**Partial sputtering yields of a binary target**

The partial yield Y_i is the number of atoms of species i ejected per incident ion. The problems below derive the ratio Y_A/Y_B for a target of two species and apply it to Kr⁺ ions on WSi₂.

**Premises and notation**

The target is a uniform random mixture of atoms A and B with number densities N_A = c_A N and N_B = c_B N, where c_A + c_B = 1. The composition is the same at the surface and throughout the cascade. M_i is the atomic mass and U_i the surface binding energy.

Moving atoms undergo classical, elastic, binary collisions with atoms at rest. Electronic energy loss and bulk binding losses are set to zero. The ion feeds the cascade at energies far above the energy E considered, so the balance at E has no source term and integrals over higher energies run to infinity.

Under a constant ion current, φ_i(E) dE denotes the density of moving i atoms with energy in dE, multiplied by their speed. Their directions are isotropic. In a collision, the first index names the moving atom and the second the atom at rest. The scattering exponent m satisfies 0 ≤ m < 1/2.

**Problem 1. The mass factor in the cross section**

An atom i of energy E transfers energy T to an atom j at rest. Let ε be the energy of relative motion and θ the centre-of-mass scattering angle. The power-law model is

dσ = K_ij w^(−1−m) dw, with w = ε² sin²(θ/2).

Express dσ through E and T, and find how its prefactor changes when i and j exchange roles.

**Solution.** Collision kinematics gives

ε = E M_j/(M_i + M_j), T = γE sin²(θ/2), γ = 4M_i M_j/(M_i + M_j)².

Hence

w = [E M_j/(M_i + M_j)]² T/(γE) = E T M_j/(4M_i).

At fixed E, dw = (E M_j/4M_i) dT. Substitution yields

dσ_ij = C_ij E^(−m) T^(−1−m) dT, with C_ij = K_ij (4M_i/M_j)^m and 0 ≤ T ≤ γE.

The interatomic potential belongs to the pair, and classical scattering in it depends on ε and θ. Therefore K_ij = K_ji, and

C_BA/C_AB = (M_B/M_A)^(2m).

The factor γ is also symmetric in the two masses.

**Problem 2. The energy spectrum of the cascade**

Suppose that both species have spectra with a common exponent, φ_i = A_i E^(−s), with positive amplitudes A_i. Find s from the steady balance of atoms at energy E.

**Solution.** Atoms i leave the energy E by colliding. They arrive there either by being scattered down from a higher energy E′ or by being set in motion as recoils.

Consider first the collisions of moving i atoms with j atoms at rest. With t = T/E, the loss rate per unit volume and energy is

A_i N_j C_ij E^(−s−2m) ∫ t^(−1−m) dt.

For atoms scattered down, T = E′ − E. Setting t = T/E′ gives E′ = E/(1 − t) and dE′ = E dt/(1 − t)². Their arrival rate becomes

A_i N_j C_ij E^(−s−2m) ∫ t^(−1−m) (1 − t)^(s+2m−1) dt.

Both integrals run from a common small lower limit to γ. After subtraction this limit can go to zero, because the difference of the integrands behaves as t^(−m) for small t. The net loss is A_i N_j C_ij E^(−s−2m) L_ij, where

L_ij(s) = ∫₀^γ t^(−1−m) [1 − (1 − t)^(s+2m−1)] dt.

Recoils i produced by moving j atoms need E′ ≥ E/γ. Their rate is

N_i A_j C_ji E^(−1−m) ∫_(E/γ)^∞ E′^(−s−m) dE′ = N_i A_j C_ji E^(−s−2m) R_ij,

R_ij(s) = γ^(s+m−1)/(s + m − 1).

Convergence requires s > 1 − m. Here γ is the value for the pair ij, so R_ij = R_ji.

The steady balance of species i is therefore

A_i Σ_j N_j C_ij L_ij = N_i Σ_j A_j C_ji R_ij.

Sum this over i and exchange the summation labels on the right:

Σ_ij A_i N_j C_ij (L_ij − R_ij) = 0.

Every prefactor is positive. As s grows, every L_ij increases and every R_ij decreases. At s = 2 − 2m the bracket in L_ij equals t, so

L_ij = R_ij = γ^(1−m)/(1 − m)

for every pair. Below this s all terms of the sum are negative, and above it all are positive. Hence the common exponent must be

s = 2 − 2m, or φ_i(E) = A_i E^(−2+2m).

The common change of sign that fixes s is shown by plotting L_ij − R_ij against s, for an assumed exponent m = 0.1 and pairs with γ = 1, 1/2 and 1/4. The three curves rise with different slopes but cross zero together at s = 1.8, so no choice of positive weights in the sum can move its zero.

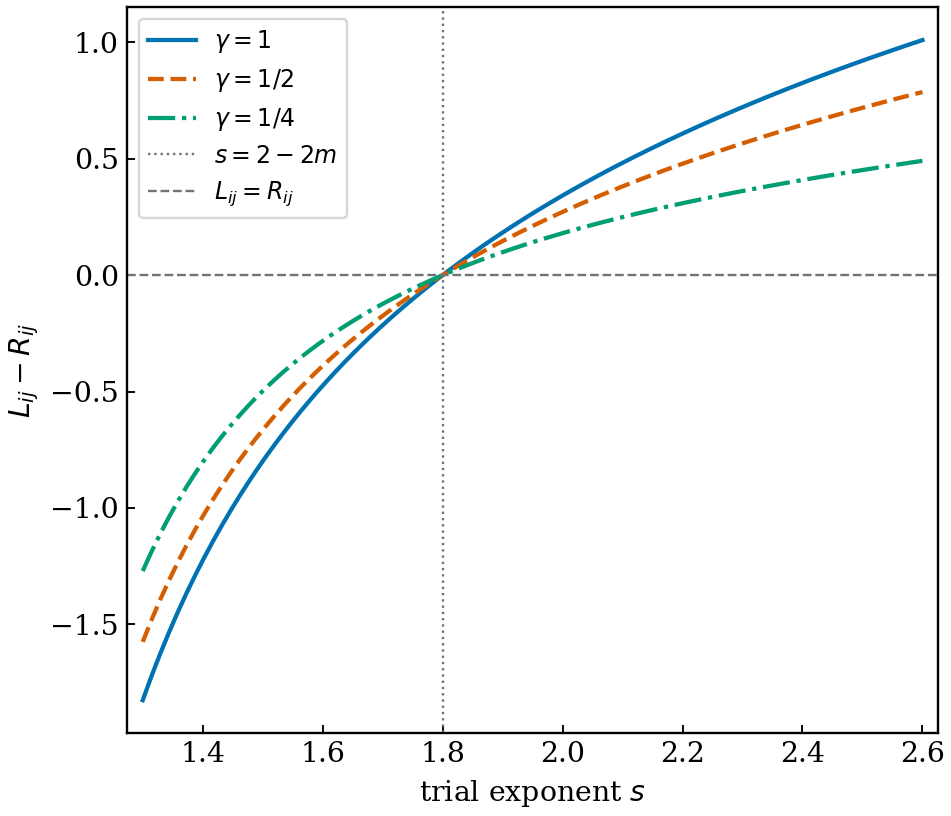

**Problem 3. The ratio of the two fluxes**

Use the balance of species A to determine A_A/A_B.

**Solution.** For A–A collisions, net loss and recoil gain are both A_A N_A C_AA/(1 − m), apart from the common factor E^(−2). They cancel. The A–B collisions leave

A_A N_B C_AB γ^(1−m)/(1 − m) = A_B N_A C_BA γ^(1−m)/(1 − m).

The factors containing γ cancel as well. With the result of Problem 1,

φ_A/φ_B = A_A/A_B = (c_A/c_B)(C_BA/C_AB) = (c_A/c_B)(M_B/M_A)^(2m).

The balance of species B gives the same equation with its two sides exchanged, so both balances are satisfied. For m > 0 and equal fractions, the lighter species has the larger flux at each energy.

**Problem 4. Escape through the surface**

An atom escapes across a planar barrier if the energy of its motion along the outward normal exceeds U_i. Find the outward current of species i, using the isotropic bulk spectrum at the surface.

**Solution.** Let k be the cosine of the angle between the velocity and the outward normal. Escape requires E k² > U_i, hence k > √(U_i/E). The isotropic flux contributes φ_i k dk/2 to the normal current, so the current per unit energy is

φ_i ∫ k dk/2 = (φ_i/4)(1 − U_i/E), with k from √(U_i/E) to 1.

Integration over energies above U_i gives

J_i = (A_i/4) ∫_(U_i)^∞ E^(−2+2m) (1 − U_i/E) dE

= (A_i/4) U_i^(−1+2m) [1/(1 − 2m) − 1/(2 − 2m)]

= A_i U_i^(−1+2m)/[4(1 − 2m)(2 − 2m)].

The condition m < 1/2 makes the integral converge. A larger binding energy lowers the current by the power 1 − 2m.

**Problem 5. The Sigmund ratio and the steady surface**

(a) Combine the preceding results into Y_A/Y_B.

(b) During prolonged erosion, a surface layer reaches a constant composition while the receding surface takes in bulk material. Find the layer's composition. Assume that the layer is uniform and contains the whole cascade, and that U_A and U_B do not depend on composition.

**Solution.** (a) Each partial yield is J_i divided by the same incident ion current. The numerical factors in J_i are common to both species, so

Y_A/Y_B = (A_A/A_B)(U_B/U_A)^(1−2m).

Inserting the flux ratio gives

**Y_A/Y_B = (c_A/c_B)(M_B/M_A)^(2m)(U_B/U_A)^(1−2m).**

The ion's mass and energy have dropped out. They influence the common strength of the cascade, but not the ratio under the stated premises.

(b) Constant content of the layer requires removal in the bulk proportion c_A⁰/c_B⁰. Setting Y_A/Y_B equal to this proportion yields the surface fractions

c_A/c_B = (c_A⁰/c_B⁰)(M_A/M_B)^(2m)(U_A/U_B)^(1−2m).

The species that is ejected preferentially from the original composition is depleted in the steady layer.

**Problem 6. Kr⁺ on WSi₂**

Kr⁺ ions of 1 keV strike WSi₂, modelled as a random mixture with c_Si = 2/3 and c_W = 1/3. The masses are 28.085 amu for Si, 183.84 amu for W and 83.798 amu for Kr. Take assumed surface binding energies U_Si = 5 eV and U_W = 9 eV, and an assumed exponent m = 0.1.

(a) Find the initial ratio Y_Si/Y_W and the Si fraction of the steady surface layer.

(b) Repeat the calculation for the assumed alternatives m = 0 and m = 0.2.

(c) Estimate the effect of the finite ion energy by cutting each spectrum at the largest energy that a Kr ion can transfer to that species in one collision. Leave the spectrum below the cut unchanged.

**Solution.** (a) With A = Si and B = W, the mass factor is

(M_W/M_Si)^(2m) = 1.46,

and the binding factor is

(U_W/U_Si)^(1−2m) = 1.60.

Their product is f = 2.33. Since c_Si/c_W = 2, the initial ratio is

Y_Si/Y_W = 2f = 4.66.

Silicon is therefore removed in more than its bulk proportion at first. In the steady layer, c_Si/c_W = 2/f, so

c_Si = 2/(2 + f) = 0.462.

This is below the bulk fraction 2/3: the model layer is enriched in tungsten.

(b) The same formulas give the following values.

| m | initial Y_Si/Y_W | steady c_Si |
|---|---|---|
| 0 | 3.60 | 0.526 |
| 0.1 | 4.66 | 0.462 |
| 0.2 | 6.03 | 0.399 |

The trend follows from

d ln(Y_Si/Y_W)/dm = 2 ln[(M_W/M_Si)/(U_W/U_Si)].

The mass ratio 6.55 exceeds the assumed binding-energy ratio 1.80, so the derivative is positive.

(c) The largest energy transferred to species i is

T_i = 4M_Kr M_i E₀/(M_Kr + M_i)²,

where E₀ is the ion energy. This gives 752 eV for Si and 860 eV for W. Put x_i = U_i/T_i. The part of the escape integral of Problem 4 above T_i, divided by the whole integral, is

h_i = (2 − 2m)x_i^(1−2m) − (1 − 2m)x_i^(2−2m).

For m = 0.1, h_Si = 0.0325 and h_W = 0.0467. The cut multiplies the yield ratio by

(1 − h_Si)/(1 − h_W) = 1.015,

and changes the initial ratio from 4.661 to 4.730.

All yield ratios and surface fractions in this problem are results of the model with its assumed binding energies and exponents.